# Choosing a film and its domain purity for a 1 T charge readout

A cryogenic sensor must register a 1 T in-plane field step from the charge released by a short-circuited, uniformly polarized BiFeO₃-like film with its spin cycloid suppressed. The amplifier integrates for 30 ms, with an uncorrected offset of 1 nA/cm². The signal must be at least twice the offset charge, and preparation controls the majority canting fraction to ±5 percentage points. Choose the film and the nominal fraction.

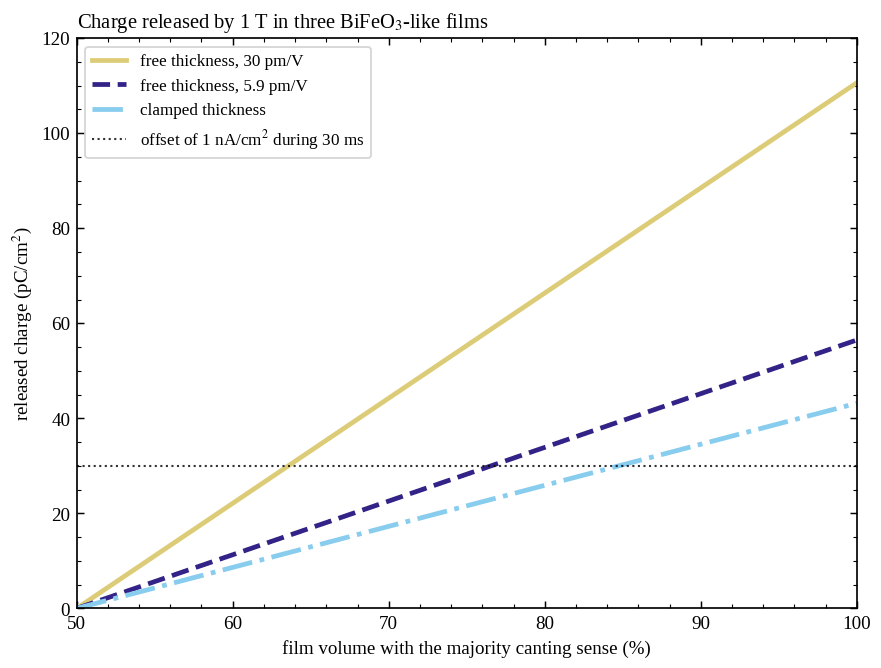

**Film.** Lay a ruler at twice the height of the dotted line and follow it to the right edge. Only one of the three films gets there, so better domain control cannot rescue the other two. Choose the film with free thickness and 30 pm/V.

**Fraction.** The ruler's crossing with that film's line is the minimum purity. Adding the 5-point tolerance and rounding up gives a nominal **85 %**. The charge there is about 77 pC/cm², nearly 30 % above the required 60. At the lower tolerance limit, 80 %, it is about 66 pC/cm², which still leaves 10 %.

**If only the 5.9 pm/V film is available.** Shorten the window. With the fraction guaranteed to stay above 85 %, the dashed line gives just under 40 pC/cm², so the offset may contribute just under 20. That means integrating for slightly less than 20 ms, with the whole field step inside the window. A fivefold loss in piezoelectric coefficient costs only about half the charge, because the ionic response at fixed thickness remains.

**Validity of the margin.** The lines come from a ground-state lattice-and-spin model with rough parameters and a fixed antiferromagnetic axis. The 30 pm/V case changes the piezoelectric coefficient alone. Domain scatter is already paid for by the 5-point allowance, so the remaining 10 % is free for errors in the predicted charge. It would not cover a loss like that estimated for the 5.9 pm/V film at 300 K, which is 16 %.